# Why do the commutation relations force the eigenvalues $j(j+1)\hbar^2$ and $m\hbar$?

## Question

Take three Hermitian operators with $[J_x,J_y]=i\hbar J_z$ and its cyclic permutations. I would like to get the spectrum of $J^2$ and $J_z$ from this algebra, without wave functions or differential equations.

1. Why must the ladder generated by $J_\pm=J_x\pm iJ_y$ stop, and why is $2j$ an integer?
2. Can every such $j$ be realised, or does the algebra hide further restrictions?
3. Why is the eigenvalue of $J^2$ equal to $j(j+1)\hbar^2$ rather than $j^2\hbar^2$?
4. How does this work out for the hyperfine levels $F=3$ and $F=4$ of the caesium ground state?

## Answer

The commutators make $J_\pm$ shift the eigenvalue of $J_z$ in steps of $\hbar$. The positivity of the norm makes these shifts stop in both directions. The spectrum follows from the requirement that both ends of the ladder belong to the same eigenvalue of $J^2$.

### Premises and conventions

**P1.** The states form a complex vector space $V$ with a positive-definite inner product, antilinear in its first argument. Thus $\|\psi\|^2=\langle\psi|\psi\rangle$ is positive for $\psi\neq0$, and a vector of zero norm is the zero vector.

**P2.** The operators $J_x,J_y,J_z$ map $V$ into itself, so that all their products are defined on $V$. They are Hermitian there: $\langle\phi|J_i\psi\rangle=\langle J_i\phi|\psi\rangle$ for all $\phi,\psi$ in $V$.

**P3.** They obey

$$[J_x,J_y]=i\hbar J_z,\qquad [J_y,J_z]=i\hbar J_x,\qquad [J_z,J_x]=i\hbar J_y. \tag{1}$$

**P4.** The space $V$ contains a common eigenvector of $J_z$ and $J^2=J_x^2+J_y^2+J_z^2$. An eigenvector is nonzero by definition.

Step 1 shows that $J^2$ and $J_z$ commute. If $V$ has finite, nonzero dimension, P4 therefore follows from the spectral theorem for commuting Hermitian operators. In infinite dimension P4 is a separate premise, and the results concern the common eigenvectors that lie in $V$.

### Step 1: $J^2$ commutes with each component

For any two operators, $[X^2,Y]=X[X,Y]+[X,Y]X$, as expanding both sides shows. With (1) this gives

$$[J_x^2,J_z]=-i\hbar\,(J_xJ_y+J_yJ_x),\qquad [J_y^2,J_z]=+i\hbar\,(J_yJ_x+J_xJ_y).$$

These two commutators cancel, and $[J_z^2,J_z]=0$, so $[J^2,J_z]=0$. Both (1) and $J^2$ are unchanged by the cyclic replacement $x\to y\to z\to x$. The same calculation therefore holds for the other two components:

$$[J^2,J_x]=[J^2,J_y]=[J^2,J_z]=0. \tag{2}$$

### Step 2: the algebra of the ladder operators

Define $J_\pm=J_x\pm iJ_y$. By P2 they are adjoints of each other, $\langle\phi|J_\pm\psi\rangle=\langle J_\mp\phi|\psi\rangle$, and by (2) they commute with $J^2$. Their commutator with $J_z$ is

$$[J_z,J_\pm]=[J_z,J_x]\pm i[J_z,J_y]=i\hbar J_y\pm\hbar J_x=\pm\hbar J_\pm. \tag{3}$$

Their products follow by multiplying out and keeping the order of the factors:

$$J_\mp J_\pm=(J_x\mp iJ_y)(J_x\pm iJ_y)=J_x^2+J_y^2\pm i[J_x,J_y].$$

Since $J_x^2+J_y^2=J^2-J_z^2$ and $i[J_x,J_y]=-\hbar J_z$, this becomes

$$J_\mp J_\pm=J^2-J_z^2\mp\hbar J_z. \tag{4}$$

In each formula the upper signs go together, and so do the lower signs. Subtracting the two versions of (4) gives $[J_+,J_-]=2\hbar J_z$.

### Step 3: the ladder operators shift $m$ by one

Let $\psi$ be any common eigenvector, and write

$$J^2\psi=\lambda\hbar^2\psi,\qquad J_z\psi=m\hbar\,\psi.$$

The dimensionless numbers $\lambda$ and $m$ are real, because $J^2$ and $J_z$ are Hermitian. Nothing else is assumed about them. Moving $J^2$ and $J_z$ past $J_\pm$ with (2) and (3) gives

$$J^2(J_\pm\psi)=\lambda\hbar^2\,(J_\pm\psi),\qquad J_z(J_\pm\psi)=(J_\pm J_z\pm\hbar J_\pm)\psi=(m\pm1)\hbar\,(J_\pm\psi). \tag{5}$$

The zero vector also satisfies these equations, so there are two possibilities. Either $J_\pm\psi=0$, or $J_\pm\psi$ is a common eigenvector with the same $\lambda$ and with $m$ replaced by $m\pm1$.

### Step 4: the norm decides between the two possibilities

Because $J_+$ and $J_-$ are adjoints, $\|J_\pm\psi\|^2=\langle\psi|J_\mp J_\pm\psi\rangle$. Inserting (4) gives

$$\|J_\pm\psi\|^2=\hbar^2\,[\lambda-m(m\pm1)]\,\|\psi\|^2. \tag{6}$$

By P1 the left side cannot be negative, while $\|\psi\|^2>0$. Every common eigenvector therefore satisfies both

$$\lambda\ge m(m+1)\qquad\text{and}\qquad\lambda\ge m(m-1).$$

Adding these inequalities and dividing by two gives the bound

$$m^2\le\lambda. \tag{7}$$

In particular $\lambda\ge0$. Since a vector of zero norm is the zero vector, (6) also supplies the condition for the ladder to end:

$$J_\pm\psi=0\quad\Longleftrightarrow\quad\lambda=m(m\pm1). \tag{8}$$

### Step 5: the ladder ends in both directions

Consider the sequence $\psi,\ J_+\psi,\ J_+^2\psi,\dots$ and suppose that none of its members vanishes. By repeated use of (5), the vector $J_+^k\psi$ is then a common eigenvector with labels $\lambda$ and $m+k$. The bound (7) applies to it, so $(m+k)^2\le\lambda$ for every positive integer $k$. This is impossible, because $\lambda$ is fixed and $(m+k)^2$ grows without limit.

Some member of the sequence is therefore zero, and then all later members are zero as well. Hence there is an integer $p\ge0$ with

$$J_+^p\psi\neq0,\qquad J_+^{p+1}\psi=0.$$

The same argument with $(m-k)^2\le\lambda$ gives an integer $q\ge0$ with

$$J_-^q\psi\neq0,\qquad J_-^{q+1}\psi=0.$$

Call the labels of the top and bottom rungs $a=m+p$ and $b=m-q$. The top rung $J_+^p\psi$ is an eigenvector annihilated by $J_+$, and the bottom rung $J_-^q\psi$ is an eigenvector annihilated by $J_-$. Applying (8) to each gives

$$\lambda=a(a+1),\qquad\lambda=b(b-1). \tag{9}$$

### Step 6: matching the two ends

Subtract the two equations (9) and factorise:

$$0=a(a+1)-b(b-1)=(a+b)(a-b+1).$$

The second factor equals $p+q+1$, which is at least 1. The first factor must therefore vanish, so $b=-a$ and the ladder is symmetric about zero. Define $j=a$. Then

$$2j=a-b=p+q,$$

which is a non-negative integer: **$2j$ counts the steps from the bottom rung to the top rung.** The first of equations (9) now reads $\lambda=j(j+1)$.

The function $j(j+1)$ increases strictly for $j\ge0$, so $\lambda$ fixes $j$ uniquely, namely $j=\tfrac12\left(\sqrt{1+4\lambda}-1\right)$. All ladders with the same $\lambda$ thus have the same ends.

The starting vector has $m=j-p$ with $0\le p\le2j$. Moreover, the $p+q+1$ vectors $J_-^q\psi,\dots,\psi,\dots,J_+^p\psi$ are all nonzero, so each value from $-j$ to $j$ in unit steps does occur. Since $\psi$ was an arbitrary common eigenvector, we have the following result.

> **Spectrum.** Under P1–P4, every common eigenvector of $J^2$ and $J_z$ satisfies
>
> $$J^2\psi=j(j+1)\hbar^2\,\psi,\qquad J_z\psi=m\hbar\,\psi, \tag{10}$$
>
> where $j$ is one of $0,\tfrac12,1,\tfrac32,\dots$ and $m$ is one of $-j,-j+1,\dots,j$. If a value of $j$ occurs in $V$, all $2j+1$ values of $m$ occur with it.

### What fails if $2j$ is not an integer

Suppose that a nonzero vector $\chi$ satisfies $J_+\chi=0$ and $J_z\chi=j\hbar\chi$ for some real number $j$. Equation (4) then gives $J^2\chi=j(j+1)\hbar^2\chi$. Lowering from the rung $m=j-r$ multiplies the squared norm, according to (6), by

$$\hbar^2\,[j(j+1)-(j-r)(j-r-1)]=\hbar^2\,(r+1)(2j-r).$$

Multiplying these factors for $r=0,\dots,k-1$ gives

$$\|J_-^k\chi\|^2=\hbar^{2k}\,k!\;(2j)(2j-1)\cdots(2j-k+1)\,\|\chi\|^2. \tag{11}$$

If $2j$ is a non-negative integer, the product becomes zero at $k=2j+1$, before any factor is negative. For any other real $j$ no factor is zero, and the first negative factor produces a negative squared norm. For example, $j=\tfrac13$ and $k=2$ give $-\tfrac49\hbar^4\|\chi\|^2$, which contradicts P1.

### Step 7: normalised states and matrix elements

For a given $j$ define the non-negative numbers

$$c_m=\sqrt{j(j+1)-m(m+1)}=\sqrt{(j-m)(j+m+1)}. \tag{12}$$

They are positive for $m=-j,\dots,j-1$, and $c_j=c_{-j-1}=0$. Replacing $m$ by $m-1$ gives $c_{m-1}^2=j(j+1)-m(m-1)$.

Normalise a top rung, call it $|j,j\rangle$, and define the lower states one after another by

$$|j,m-1\rangle=\frac{J_-|j,m\rangle}{\hbar\,c_{m-1}},\qquad m=j,\,j-1,\dots,-j+1.$$

By (6) each of these states has unit norm. The definition also fixes their relative phases, by the convention that the matrix elements of $J_-$ are real and non-negative. States with different $m$ are orthogonal, because they belong to different eigenvalues of the Hermitian operator $J_z$.

Applying $J_+$ to the definition and using (4) gives

$$J_+|j,m-1\rangle=\frac{J_+J_-|j,m\rangle}{\hbar\,c_{m-1}}=\hbar\,c_{m-1}|j,m\rangle.$$

Raising thus leads back to the state from which we lowered. Altogether,

$$J_z|j,m\rangle=m\hbar\,|j,m\rangle,\qquad J_+|j,m\rangle=\hbar c_m|j,m+1\rangle,\qquad J_-|j,m\rangle=\hbar c_{m-1}|j,m-1\rangle, \tag{13}$$

where a term with a vanishing coefficient stands for the zero vector. The span of these $2j+1$ orthonormal states is mapped into itself by all three components. Call it a *multiplet*.

### Step 8: every allowed $j$ can be realised

Steps 1–6 show that an integer $2j\ge0$ is necessary. To show that it is sufficient, choose such a $j$ and take a space with $2j+1$ orthonormal basis vectors labelled $m=-j,\dots,j$. Now use (13) as the *definition* of $J_z$ and $J_\pm$, and set

$$J_x=\frac{J_++J_-}{2},\qquad J_y=\frac{J_+-J_-}{2i}.$$

The operators stay within the space because $c_j=c_{-j-1}=0$. The elements $\langle j,m+1|J_+|j,m\rangle$ and $\langle j,m|J_-|j,m+1\rangle$ both equal the real number $\hbar c_m$. Hence $J_+$ and $J_-$ are adjoints, and $J_x$ and $J_y$ are Hermitian, as is the real diagonal matrix $J_z$.

The relation $[J_z,J_\pm]=\pm\hbar J_\pm$ holds because $J_\pm$ changes $m$ by $\pm1$. For the remaining commutator, (12) and (13) give

$$[J_+,J_-]\,|j,m\rangle=\hbar^2\,(c_{m-1}^2-c_m^2)\,|j,m\rangle=2m\hbar^2\,|j,m\rangle,$$

so $[J_+,J_-]=2\hbar J_z$. In terms of the Cartesian components these relations read

$$[J_x,J_y]=\frac i2[J_+,J_-]=i\hbar J_z,$$

$$[J_y,J_z]=-\frac{\hbar}{2i}(J_++J_-)=i\hbar J_x,\qquad [J_z,J_x]=\frac\hbar2(J_+-J_-)=i\hbar J_y.$$

This is (1). Finally, $J^2=J_z^2+\tfrac12(J_+J_-+J_-J_+)$ acts on each basis vector as

$$\hbar^2\left[m^2+\tfrac12\,(c_{m-1}^2+c_m^2)\right]=j(j+1)\hbar^2.$$

All four premises are met, so the algebra places no further restriction on $j$.

### Step 9: which $j$ occur in a given space

For this step let $V$ have finite dimension, and let $W$ be a multiplet in it. If $\phi$ is orthogonal to $W$ and $w$ lies in $W$, then $\langle w|J_i\phi\rangle=\langle J_iw|\phi\rangle=0$, because $J_iw$ lies in $W$. The orthogonal complement of $W$ is therefore also mapped into itself. Unless it is the zero space, it satisfies P1–P4 and contains another multiplet. The dimension drops each time this is repeated, so $V$ is an orthogonal sum of multiplets.

Let $n_j$ be the number of multiplets with label $j$, and let $N(m)$ be the number of independent states with $J_z$ eigenvalue $m\hbar$. For $m\ge0$, each multiplet with $j=m,m+1,\dots$ contributes one such state, and the others contribute none. Thus $N(m)=n_m+n_{m+1}+\cdots$, and taking a difference gives

$$n_j=N(j)-N(j+1). \tag{14}$$

The spectrum of $J_z$ with its multiplicities therefore determines the spectrum of $J^2$.

### Why $j(j+1)$ rather than $j^2$

By (13), the operators $J_\pm$ and $J_\pm^2$ have no diagonal elements. In the state $|j,m\rangle$ we therefore have $\langle J_x\rangle=\langle J_y\rangle=0$, and both $J_x^2$ and $J_y^2$ have the same expectation value as $\tfrac14(J_+J_-+J_-J_+)$. With (4), the variances are

$$(\Delta J_x)^2=(\Delta J_y)^2=\frac{\hbar^2}{2}\,[j(j+1)-m^2]. \tag{15}$$

On the top rung each variance equals $j\hbar^2/2$. The eigenvalue of $J^2$ then splits into $j^2\hbar^2$ from $J_z^2$ and $j\hbar^2$ from the two transverse components.

The transverse part cannot be removed. A top rung with $J^2$ eigenvalue $j^2\hbar^2$ would have $\|J_x\psi\|^2+\|J_y\psi\|^2=0$, and hence $J_x\psi=J_y\psi=0$. The first relation in (1) would then give $J_z\psi=0$, which means $j=0$.

### Numerical illustration: the levels $F=3$ and $F=4$ of caesium

Model the ground state by two angular momenta in zero external field: a nuclear spin $\mathbf I$ with assumed quantum number $I$ = 3.5, and an electron spin $\mathbf S$ with assumed quantum number $S$ = 0.5. Each is a single multiplet of the form (13). Couple them by

$$H=\frac{A}{\hbar^2}\,\mathbf I\cdot\mathbf S,$$

with the assumed round value $A/h$ = 2 GHz, where $h=2\pi\hbar$. The energies below are those of this model.

**The premises hold.** The product states $|m_I,m_S\rangle$ span a space of dimension $8\times2=16$. The components of $\mathbf I$ commute with those of $\mathbf S$, because they act on different factors. The Hermitian components of $\mathbf F=\mathbf I+\mathbf S$ therefore obey

$$[F_x,F_y]=[I_x,I_y]+[S_x,S_y]=i\hbar F_z$$

and its cyclic permutations. All the results above apply, with $j$ renamed $F$.

**Counting the states.** Each product state is an eigenvector of $F_z$ with $m=m_I+m_S$, which is an integer. The values $m=\pm4$ arise in one way each, and each value from $-3$ to $3$ arises in two ways. So $N(5)=0$, $N(4)=1$ and $N(3)=N(2)=N(1)=N(0)=2$. Equation (14) gives $n_4=n_3=1$ and no other multiplet. The level $F=4$ has 9 states and the level $F=3$ has 7, which accounts for all 16. By (10), the eigenvalues of $\mathbf F^2$ are $20\hbar^2$ and $12\hbar^2$.

**A direct check.** Expanding the square gives

$$\mathbf F^2=\mathbf I^2+\mathbf S^2+2I_zS_z+I_+S_-+I_-S_+,$$

where $\mathbf I^2+\mathbf S^2$ acts as the number $\tfrac{33}{2}\hbar^2$. For $-3\le m\le3$, use the basis $|m-\tfrac12,+\tfrac12\rangle$, $|m+\tfrac12,-\tfrac12\rangle$. The term $2I_zS_z$ adds $(m-\tfrac12)\hbar^2$ and $-(m+\tfrac12)\hbar^2$ to the two diagonal elements. By (12) and (13), the off-diagonal element is $\hbar^2\sqrt{(4-m)(4+m)}$. The block is therefore

$$\mathbf F^2=\hbar^2\begin{pmatrix}16+m&\sqrt{16-m^2}\\ \sqrt{16-m^2}&16-m\end{pmatrix}.$$

Its eigenvalues are $\hbar^2\left[16\pm\sqrt{m^2+(16-m^2)}\right]=(16\pm4)\hbar^2$, that is, $20\hbar^2$ and $12\hbar^2$ for each of these $m$. The two states with $m=\pm4$ give $\left(\tfrac{33}{2}+\tfrac72\right)\hbar^2=20\hbar^2$. This reproduces both the eigenvalues and their multiplicities.

**The two ladders.** Equation (12) gives the coefficients in $F_+|F,m\rangle=\hbar c_m|F,m+1\rangle$. A dash marks a state that does not exist, and each ladder ends on a zero coefficient at $m=F$.

Raising and lowering give mirror-image squared norms: the figure shows $F(F+1)-m(m\pm1)$ from (6) for $F=3$ and $F=4$, with $m$ treated as continuous. The raising curve reaches zero at $m=F$ and the lowering curve at $m=-F$, and beyond either end one of the two is negative, which P1 forbids. The points mark the rungs, and their heights are the squares of the coefficients $c_m$ in the table below.

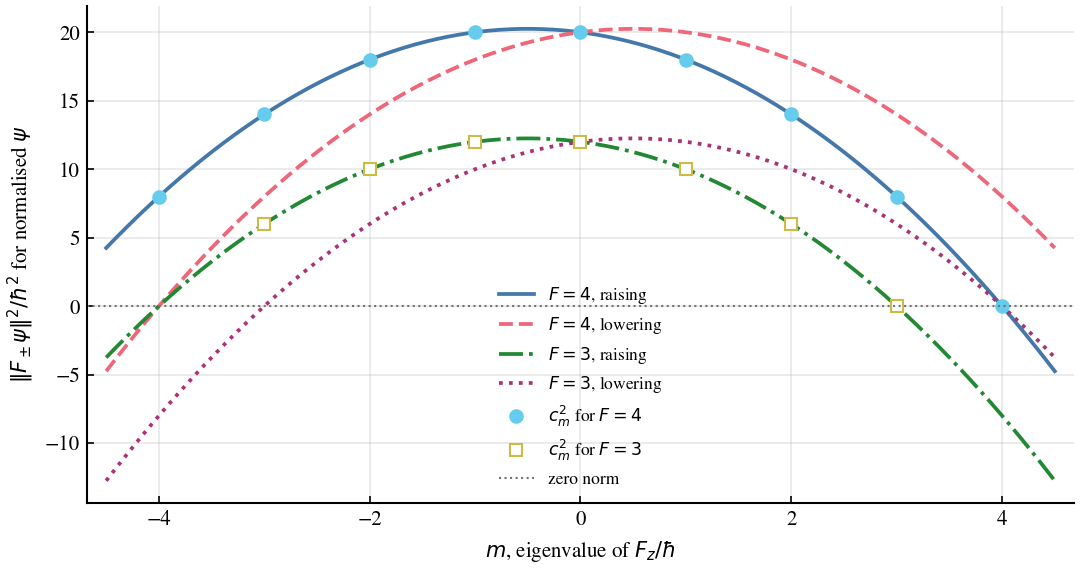

| $m$ | $c_m$ for $F=3$ | $c_m$ for $F=4$ |
|---|---|---|
| $-4$ | – | 2.83 |
| $-3$ | 2.45 | 3.74 |
| $-2$ | 3.16 | 4.24 |
| $-1$ | 3.46 | 4.47 |
| $0$ | 3.46 | 4.47 |
| $1$ | 3.16 | 4.24 |
| $2$ | 2.45 | 3.74 |
| $3$ | 0 | 2.83 |
| $4$ | – | 0 |

**The energies.** Since $2\,\mathbf I\cdot\mathbf S=\mathbf F^2-\mathbf I^2-\mathbf S^2$, each state $|F,m\rangle$ is an eigenvector of $H$ with energy

$$E_F=\frac A2\,[F(F+1)-I(I+1)-S(S+1)]. \tag{16}$$

This does not depend on $m$, so each level is $(2F+1)$-fold degenerate. It gives $E_4/A=\tfrac74$ and $E_3/A=-\tfrac94$. Equations (10), (15) and (16) yield the following values.

| Quantity | $F=3$ | $F=4$ |
|---|---|---|
| Number of states | 7 | 9 |
| Largest eigenvalue of $F_z/\hbar$ | 3 | 4 |
| Magnitude $\sqrt{F(F+1)}$, in units of $\hbar$ | 3.46 | 4.47 |
| Spread $\Delta F_x/\hbar$ at $m=F$ | 1.22 | 1.41 |
| $E_F/h$ in GHz | −4.50 | 3.50 |

The 16 states of the model thus form a sevenfold level $F=3$ and a ninefold level $F=4$, separated by $E_4-E_3=(I+\tfrac12)A$, which corresponds to a frequency of 8 GHz.